# Schäfer diffusion formula for a closed tube

## Statement

A solid A is carried through a closed tube by the reaction

$$i\,\mathrm{A(s)}+k\,\mathrm{B(g)}=j\,\mathrm{C(g)} .$$

When C is dilute, the molar transport rate of A from source to sink is

$$\boxed{\;\dot n_A=\frac{i}{j}\,\frac{\bar D\,S\,(p_1-p_2)}{R\,\bar T\,L}\;},\qquad \bar D=D(\bar T,P).$$

Index 1 denotes the source and index 2 the sink. $p_1$ and $p_2$ are the partial pressures of C, $P$ is the total pressure, $S$ the cross-section and $L$ the diffusion length. The coefficient $\bar D$ belongs to the pressure and mean temperature of the tube. From a reference value $D_0$ at $P_0$ and $T_0$ it follows as

$$\bar D=D_0\,\frac{P_0}{P}\left(\frac{\bar T}{T_0}\right)^{n}.$$

For a temperature that falls linearly from $T_1$ to $T_2$, and $n\neq1,2$, the mean temperature is defined by

$$\bar T^{\,1-n}=\frac{T_1^{\,2-n}-T_2^{\,2-n}}{(2-n)(T_1-T_2)} .$$

**Premises.** The gas is an ideal binary mixture of B and C at uniform total pressure. Transport is steady and one-dimensional, without convection rolls or thermal diffusion. $D$ does not depend on composition. The reaction is at equilibrium at both ends and does not proceed between them. The solid is pure, with activity 1.

## Setting: a model of platinum in oxygen

The model has a single reaction,

$$\mathrm{Pt(s)+O_2(g)=PtO_2(g)},\qquad i=k=j=1 .$$

The source is at 1500 K and the sink at 1300 K. The total pressure at these temperatures is 20000 Pa, with $S$ = 4 cm² and $L$ = 10 cm.

The reaction enthalpy and entropy are assumed constants, $\Delta H$ = 170 kJ/mol and $\Delta S$ = 5 J/(mol K). The diffusion coefficient of PtO₂ in O₂ is assumed to be $D_0$ = 0.1 cm²/s at $P_0$ = 100000 Pa (1 bar) and $T_0$ = 273 K, with an assumed temperature exponent $n$ = 1.75. All rates below are therefore results of the model.

With $K=p_C/p_B=\exp(-\Delta H/RT+\Delta S/R)$ and $p_B+p_C=P$, the equilibrium pressure of PtO₂ is

$$p_C=P\,\frac{K}{1+K}.$$

| Quantity | Source | Sink |
|---|---:|---:|
| Temperature (K) | 1500 | 1300 |
| $K$ | 2.19 × 10⁻⁶ | 2.70 × 10⁻⁷ |
| $p_C$ (Pa) | 0.0439 | 0.00539 |

Since $\Delta H>0$, $K$ rises with temperature, and platinum moves from the hot end to the cold end. The definition of the mean temperature gives $\bar T$ = 1398 K.

## Wrong attempt

**This calculation is wrong. Its result must not be used.**

1. The pressure difference that drives diffusion is $p_1-p_2$ = 0.0385 Pa.
2. The diffusion coefficient is taken as $D=D_0$ = 0.1 cm²/s.
3. Insertion into the transport formula gives

$$\dot n_{\text{wrong}}=\frac{D_0S(p_1-p_2)}{R\bar TL}.$$

The wrong result is 1.33 × 10⁻¹³ mol/s. Over 100000 s it corresponds to 0.00258 mg of platinum.

## Symptom

The value of $D$ used in the tube implies a collision cross-section that depends on pressure.

In elementary kinetic theory $D=\lambda\bar v/3$, where $\bar v=\sqrt{8k_BT/\pi m}$ is the mean speed of the C molecules of mass $m$. Their mean free path is $\lambda=a/(\nu\sigma)$, where $\nu=P/k_BT$ is the number density, $\sigma$ the cross-section and $a$ a factor fixed by the molecular masses. Hence

$$\sigma=\frac{a\,\bar v}{3\,\nu D}\propto\frac{T^{3/2}}{P\,D}.$$

If $D$ has the same value in the reference gas and in the tube, the two cross-sections must obey

$$\frac{\sigma_{\text{tube}}}{\sigma_0}=\frac{P_0}{P}\left(\frac{\bar T}{T_0}\right)^{3/2}.$$

This ratio is 57.9. Its pressure part alone is 5. A cross-section for collisions of pairs can vary with their relative speed, and so with temperature, but at fixed temperature it cannot vary with the density of the gas. The pressure part is thus a contradiction. For rigid spheres, whose cross-section is constant, the whole ratio would have to be 1.

## Faulty line

Step 2 is at fault. It assigns to the tube a coefficient that belongs to 1 bar and 273 K. The factor $R\bar T$ in the denominator does not repair this: it converts a partial pressure into a concentration and leaves the mobility of the molecules unchanged.

The line must read

$$D=\bar D=D_0\,\frac{P_0}{P}\left(\frac{\bar T}{T_0}\right)^n .$$

## Mended derivation

**Diffusion coefficient.** The kinetic relation above, solved for $D$, gives

$$D=\frac{a\bar v}{3\nu\sigma}\propto\frac{T^{3/2}}{P\,\sigma(T)} .$$

At fixed temperature $D$ is inversely proportional to $P$. A cross-section $\sigma\propto T^{3/2-n}$ turns this into the stated law with exponent $n$. In the model the cross-section at $\bar T$ is then 0.665 times its value at $T_0$, independent of pressure.

**Flux.** Let $z$ run from source to sink, let $x=p_C/P$ be the mole fraction of C and $c=P/RT$ the total molar concentration. The molar flux densities $N_B$ and $N_C$, relative to the tube, satisfy

$$N_C=x\,(N_B+N_C)-cD\,\frac{dx}{dz}.$$

For every $j$ moles of C that reach the sink, $k$ moles of B return. Thus $N_B=-(k/j)N_C$, and with $\beta=1-k/j$

$$N_C\,(1-\beta x)=-cD\,\frac{dx}{dz}.$$

No reaction takes place between the ends, so $N_C$ is constant along the tube. Separation of the variables gives

$$N_C\int_0^L\frac{dz}{cD}=\int_{x_2}^{x_1}\frac{dx}{1-\beta x}
=\frac1\beta\ln\frac{1-\beta x_2}{1-\beta x_1}.$$

**Dilute limit.** Expansion in the mole fractions yields

$$\frac1\beta\ln\frac{1-\beta x_2}{1-\beta x_1}=(x_1-x_2)\left[1+\frac{\beta}{2}(x_1+x_2)+\dots\right].$$

For dilute C the bracket tends to 1. For $k=j$, as in the platinum model, $\beta=0$ and the integral equals $x_1-x_2$ at any dilution.

**Mean temperature.** The law for $D$ gives

$$\int_0^L\frac{dz}{cD}=\int_0^L\frac{RT}{PD}\,dz
=\frac{R\,T_0^{\,n}}{D_0P_0}\int_0^L T^{1-n}\,dz .$$

For the linear profile $T=T_1-(T_1-T_2)z/L$, the last integral is $L\,\bar T^{\,1-n}$, with $\bar T$ as defined in the statement. Therefore

$$\int_0^L\frac{dz}{cD}=\frac{R\,\bar T\,L}{P\,\bar D}.$$

**Transport rate.** With $P(x_1-x_2)=p_1-p_2$, the dilute flux is

$$N_C=\frac{\bar D\,(p_1-p_2)}{R\,\bar T\,L}.$$

Each $j$ moles of C deposit $i$ moles of A, so $\dot n_A=(i/j)\,S\,N_C$. This is the stated formula. $\square$

**Mended number.** In the model tube $\bar D$ = 8.72 cm²/s. The transport rate is 1.15 × 10⁻¹¹ mol/s, which corresponds to 0.225 mg of platinum in 100000 s.

## Size of the error

Both calculations use the same $S$, $L$, $\bar T$ and pressure difference. Their ratio is therefore the ratio of the diffusion coefficients:

$$\frac{\dot n_A}{\dot n_{\text{wrong}}}=\frac{P_0}{P}\left(\frac{\bar T}{T_0}\right)^n .$$

| Correction | Factor |
|---|---:|
| Pressure, $P_0/P$ | 5 |
| Temperature, $(\bar T/T_0)^n$ | 17.4 |
| Both together | 87.2 |

The wrong rate is too small by the factor 87.2; it amounts to 1.15 percent of the mended rate.

The error also changes the pressure dependence. For $i=k=j=1$ the mole fractions $x=K/(1+K)$ depend on temperature alone. In the mended formula $p_1-p_2$ grows as $P$ while $\bar D$ falls as $1/P$, so the rate does not depend on the total pressure. The wrong formula keeps $D$ fixed and makes the rate proportional to $P$.

At the temperatures of the model tube, the two results coincide at the single pressure

$$P^*=P_0\left(\frac{\bar T}{T_0}\right)^n,$$

which is 1.74 × 10⁶ Pa. Below $P^*$ the uncorrected coefficient gives too small a rate, and above it too large a rate.

The mended transport rate is compared with the wrong one in the plot, as a function of the total pressure, with the ends held at 1500 K and 1300 K, $S$ = 4 cm² and $L$ = 10 cm. The mended rate is a horizontal line, while the wrong rate rises in proportion to $P$ and meets it at $P^*$. At the pressure of the model tube the two are still a factor 87.2 apart.

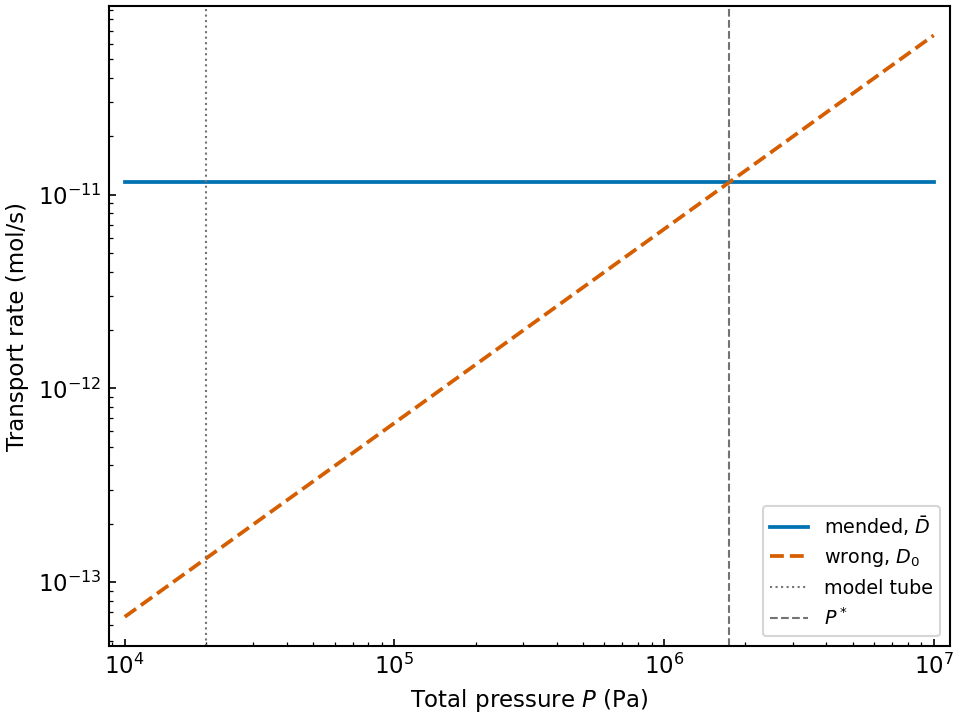

